Dear colleague,

A conductive filament that loses its defects by diffusion can widen before it disappears. I will show you this with a single basis function, put in numbers for a model of your TaO$_x$ filament, and compare the outcome with what holds for an arbitrary profile.

**Premises**

Take an oxide film of thickness $L$, unbounded sideways, between two electrodes that neither absorb nor emit defects. It contains one kind of mobile defect, which I call a vacancy. The number density $n(r,t)$ depends on the distance $r$ from the filament axis and on the time $t$, and is uniform through the thickness. No bias drives the vacancies, none is created or trapped, and the temperature is uniform and constant. With a diffusion coefficient $D$ independent of $n$,

$$\frac{\partial n}{\partial t}=D\nabla^2 n=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right),\qquad n(r,0)=n_0e^{-r^2/a^2}. \tag{1}$$

The oxide conducts where $n$ exceeds a fixed threshold $n_c>0$. The edge of the filament is the radius $r_c$ at which $n=n_c$. I use the abbreviations

$$\rho=\frac{n_0}{n_c},\qquad \tau=\frac{a^2}{4D},\qquad N=\int n\,d^2r=\pi n_0a^2,$$

and take $\rho>1$, so that there is a filament to begin with. The number $N$ of vacancies per unit length is conserved by Eq. (1).

**One basis function**

Try a single Gaussian with an adjustable height $A(t)$ and an adjustable squared width $w(t)$,

$$n=A\,e^{-r^2/w}.$$

With a dot for the time derivative, the two sides of the diffusion equation follow from

$$\frac{\partial n}{\partial t}=\left(\frac{\dot A}{A}+\frac{r^2\dot w}{w^2}\right)n,\qquad \nabla^2n=\frac{4}{w}\left(\frac{r^2}{w}-1\right)n. \tag{2}$$

Each is the Gaussian multiplied by a constant plus a term in $r^2$. Matching the two coefficients therefore satisfies the equation at every radius, with no remainder:

$$\dot w=4D,\qquad \frac{\dot A}{A}=-\frac{4D}{w}.$$

Neither variable can be held constant. With $w$ frozen the terms in $r^2$ cannot match, and with $A$ frozen the constant terms cannot match.

The first equation gives $w=a^2+4Dt$. Together the two say that $Aw$ is constant, which is the conservation of $N=\pi Aw$. In terms of the reduced time $u=w/a^2=1+t/\tau$,

$$n(r,t)=\frac{n_0}{u}\exp\left(-\frac{r^2}{a^2u}\right). \tag{3}$$

By the uniqueness theorem for bounded solutions of the diffusion equation, this is the solution of the full problem (1). A larger basis would add nothing to it.

**Growth, peak and collapse**

Setting $n=n_c$ in Eq. (3) gives the conducting radius:

$$r_c^2=a^2u\ln\frac{\rho}{u}=(a^2+4Dt)\,\ln\frac{n_0a^2}{n_c\,(a^2+4Dt)},\qquad 1\le u\le\rho. \tag{4}$$

The first factor grows because the profile spreads, and the logarithm falls because the centre sinks towards the threshold. The balance between them is

$$\frac{d r_c^2}{dt}=4D\left(\ln\frac{\rho}{u}-1\right),\qquad \frac{d^2r_c^2}{dt^2}=-\frac{16D^2}{w}<0. \tag{5}$$

The conducting area is a concave function of time, so its initial slope, proportional to $\ln\rho-1$, decides whether it grows at all. For $1<\rho\le e$ the filament shrinks from the start. **For $n_0/n_c>e$ it first grows.** It then peaks at $u=\rho/e$, when the central density has fallen to $e\,n_c$. The time and radius of the peak are

$$t_p=\tau\left(\frac{\rho}{e}-1\right),\qquad r_{\max}^2=\frac{n_0a^2}{e\,n_c}=\frac{N}{\pi e\,n_c}. \tag{6}$$

In both cases the filament vanishes when the central density reaches $n_c$, at $u=\rho$, which is the time

$$t_e=\frac{a^2}{4D}\left(\frac{n_0}{n_c}-1\right). \tag{7}$$

At that moment Eq. (5) gives the slope $-4D$. To leading order the radius therefore closes as $\sqrt{4D(t_e-t)}$, whatever the initial height and width.

The filament loses vacancies even while it widens. Integrating Eq. (3) out to the edge gives the number per unit length inside it,

$$N_{\rm in}=N\left(1-e^{-r_c^2/w}\right)=N\left(1-\frac{u}{\rho}\right)=4\pi Dn_c\,(t_e-t). \tag{8}$$

This falls at the constant rate $4\pi Dn_c$ from the first moment to the last. During the growth, fewer vacancies hold a larger area above threshold, because the surplus at the centre is being moved outward.

**Numbers for the model filament**

Your conditions are a broad profile with $a$ = 5 nm and a temperature $T$ = 450 K. The other parameters are assumed: $n_0$ = 5 × 10²¹ cm$^{-3}$, $n_c$ = 5 × 10²⁰ cm$^{-3}$, and an Arrhenius law $D=D_0\exp(-E_a/k_BT)$ with $D_0$ = 10⁻³ cm$^2$/s and $E_a$ = 1.2 eV, where $k_B$ is Boltzmann's constant. The results below belong to this model and are not data on tantalum oxide.

These inputs give $\rho$ = 10, which exceeds $e$, together with $D$ = 0.00364 nm$^2$/s and $\tau$ = 1720 s. The profile holds 393 vacancies per nanometre of length. The table follows from Eqs. (3), (4) and (8).

| Stage | $t$ (s) | $n(0,t)/n_c$ | $r_c$ (nm) | $r_c^2/r_c^2(0)$ | $N_{\rm in}/N$ |
|---|---|---|---|---|---|
| start | 0 | 10 | 7.59 | 1 | 0.900 |
| $t=\tau$ | 1720 | 5 | 8.97 | 1.40 | 0.800 |
| peak | 4600 | 2.72 | 9.59 | 1.60 | 0.632 |
| $t=6\tau$ | 1.03 × 10⁴ | 1.43 | 7.90 | 1.08 | 0.300 |
| $t=8\tau$ | 1.38 × 10⁴ | 1.11 | 4.87 | 0.412 | 0.100 |
| collapse | 1.55 × 10⁴ | 1 | 0 | 0 | 0 |

The area rises by 60 percent before it falls. At $t=6\tau$, more than halfway through its life, the filament is still wider than it was at the start. A radius that has not yet dropped below its initial value is therefore no evidence that the vacancies have stayed in place.

The breadth $a$ does not enter the growth criterion. At fixed $\rho$, all radii scale as $a$ and all times as $a^2/D$. Temperature acts through $D$, so at 400 K the same sequence of radii is traversed more slowly by a factor of 47.9.

**What your conductance would show**

To turn a radius into a conductance I need a further premise, a local conductivity $\sigma(n)$. I take contacts without resistance and a read voltage that does not move the vacancies. Since $n$ is uniform through the thickness, the columns of oxide conduct in parallel:

$$G=\frac{1}{L}\int\sigma(n)\,d^2r.$$

Suppose first that $\sigma$ is a constant $\sigma_0$ above threshold and zero below. Then $G=\sigma_0\pi r_c^2/L$, and the area column of the table is also $G(t)/G(0)$. For $\rho>e$, Eqs. (4), (6) and (7) give two ratios that contain neither $a$ nor $D$:

$$\frac{G_{\max}}{G(0)}=\frac{\rho}{e\ln\rho},\qquad q\equiv\frac{t_e}{t_p}=\frac{e\,(\rho-1)}{\rho-e}. \tag{9}$$

In the model they are 1.60 and 3.36. The second inverts to $\rho=e(q-1)/(q-e)$. From the two times of one trace you can therefore find $\rho$ and predict the height of the overshoot, with no adjustable parameter left.

Suppose instead that the conductivity rises linearly above threshold, $\sigma=\kappa(n-n_c)$, with a positive constant $\kappa$. Then

$$G=\frac{\kappa}{L}\left(N_{\rm in}-\pi n_cr_c^2\right),\qquad \frac{dG}{dt}=-\frac{4\pi\kappa Dn_c}{L}\ln\frac{\rho}{u}, \tag{10}$$

where the derivative follows from Eqs. (5) and (8). It is negative throughout the life of the filament. When the model's radius peaks, this conductance has already fallen to 0.395 of its initial value. The same widening filament thus gives an overshoot under the first conductivity law and a steady decline under the second, so a declining conductance does not rule out a growing radius.

The plot below shows $G(t)/G(0)$ against $t/\tau$ for the model filament, with $\rho$ = 10, under both conductivity laws. When $\sigma$ steps to the constant $\sigma_0$ at threshold, the conductance follows the area and rises to 1.60 times its initial value at the marked time $t_p$, where $t/\tau$ = 2.68. When $\sigma$ rises linearly, it falls from the start, and both curves reach zero at the collapse, $t/\tau$ = 9.0.

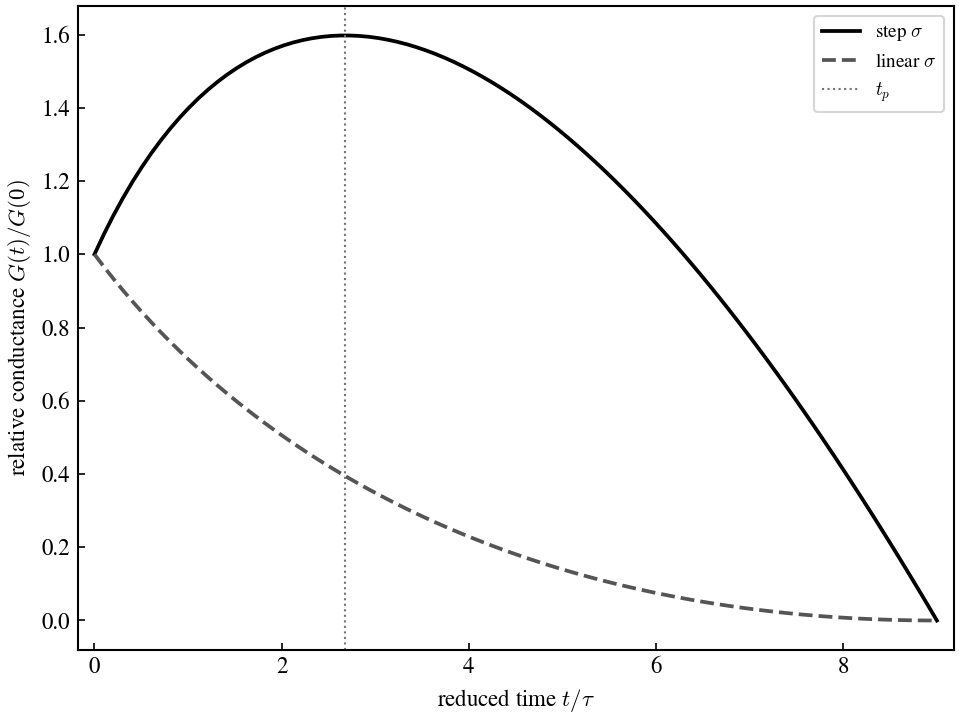

**Comparison with an arbitrary profile**

Now keep the diffusion equation and the threshold, but start from any smooth, bounded, non-negative profile with finite $N$. Three statements replace the closed formulas.

First, let the profile be radially symmetric, with a single edge at which $\partial n/\partial r<0$. Differentiating $n(r_c(t),t)=n_c$ with respect to time gives

$$\dot r_c=\left.\frac{D\,\nabla^2n}{|\partial n/\partial r|}\right|_{r=r_c}. \tag{11}$$

The edge advances where the Laplacian is positive and retreats where it is negative. For the Gaussian, Eq. (2) puts the change of sign at $r^2=w$, where the density is $A/e$. The edge lies outside that circle when $n_c<A/e$. At $t=0$ this is the criterion $n_0/n_c>e$, and inserting the Gaussian into Eq. (11) reproduces Eq. (5).

Second, the conducting area $S$ contains at least $n_cS$ vacancies per unit length, so that

$$S\le\frac{N}{n_c}. \tag{12}$$

By Eq. (6), a Gaussian that grows reaches the fraction $1/e$ of this ceiling.

Third, the Green's function of two-dimensional diffusion gives

$$n(\mathbf r,t)=\frac{1}{4\pi Dt}\int e^{-|\mathbf r-\mathbf r'|^2/4Dt}\,n(\mathbf r',0)\,d^2r'\le\frac{N}{4\pi Dt},$$

because the exponential does not exceed one. Nothing conducts after the time

$$t_*=\frac{N}{4\pi Dn_c}. \tag{13}$$

For the Gaussian $t_*=\rho\tau$, so Eq. (7) reads $t_e=t_*-\tau$. The difference $\tau$ is the time in which the same vacancies, released on the axis, would spread to the width $a$.

Equations (11) and (13) together are the general statement: a filament whose edge starts in a region of positive Laplacian first grows and later collapses, no later than $t_*$.

**What a second basis function changes**

The diffusion equation is linear, so a sum of concentric Gaussians is solved term by term. With positive weights $N_j$ that add up to $N$, and initial widths $a_j$,

$$n=\sum_j\frac{N_j}{\pi w_j}\,e^{-r^2/w_j},\qquad w_j=a_j^2+4Dt.$$

The inequality $ye^{-y}\le1/e$, applied to each term with $y=r^2/w_j$, gives $n\le N/(\pi e r^2)$. Hence $r_c^2\le N/(\pi e\,n_c)$ at all times. Equality requires $w_j=r_c^2$ for every $j$, which means a single width. The peak in Eq. (6) is therefore the largest radius that any such sum can reach with the given $N$.

As an example, assume a core and a halo with $N_1=N_2=N/2$ and $a_j^2=b_ja^2$, where $b_1=5/9$ and $b_2=5$. Since $1/b_1+1/b_2=2$, this profile has the same central density and the same $N$ as before. With $x=r^2/a^2$ and $\theta=t/\tau$,

$$\frac{n}{n_c}=\frac{\rho}{2}\sum_{j=1}^{2}\frac{e^{-x/(b_j+\theta)}}{b_j+\theta}. \tag{14}$$

The density is highest on the axis, so the filament collapses when this expression equals one at $x=0$. That condition is a quadratic equation in $\theta$, whose positive root gives

$$\frac{t_e}{\tau}=\frac{\rho+\sqrt{\rho^2+(b_2-b_1)^2}-b_1-b_2}{2}. \tag{15}$$

I find the initial radius numerically from Eq. (14), and the peak by solving $n=n_c$ together with $\partial n/\partial t=0$. The last column below bounds the times by Eq. (13), for any profile, and the radii by Eq. (12), for a conducting region that is a disc, so that $S=\pi r_c^2$.

| Quantity | One function | Two functions | Upper bound |
|---|---|---|---|
| initial radius (nm) | 7.59 | 6.83 | 15.8 |
| largest radius (nm) | 9.59 | 9.01 | 15.8 |
| time of peak (s) | 4600 | 3830 | 1.72 × 10⁴ |
| time of collapse (s) | 1.55 × 10⁴ | 1.32 × 10⁴ | 1.72 × 10⁴ |

The core with a halo also grows before it collapses, but it peaks at a smaller radius and vanishes sooner.

The growth criterion shifts as well. Raise the threshold until $\rho=5/2$, which is below $e$. The initial value of $dr_c^2/dt$, in units of $4D$, is then −0.084 for the single Gaussian by Eq. (5), and 0.033 for the two functions by Eq. (11). The first filament shrinks while the second grows, although they have the same central density and the same number of vacancies. The threshold $e$ and the formulas (6) and (7) thus belong to the Gaussian profile, while the Laplacian criterion (11) and the collapse by the time $t_*$ carry over to the other profiles.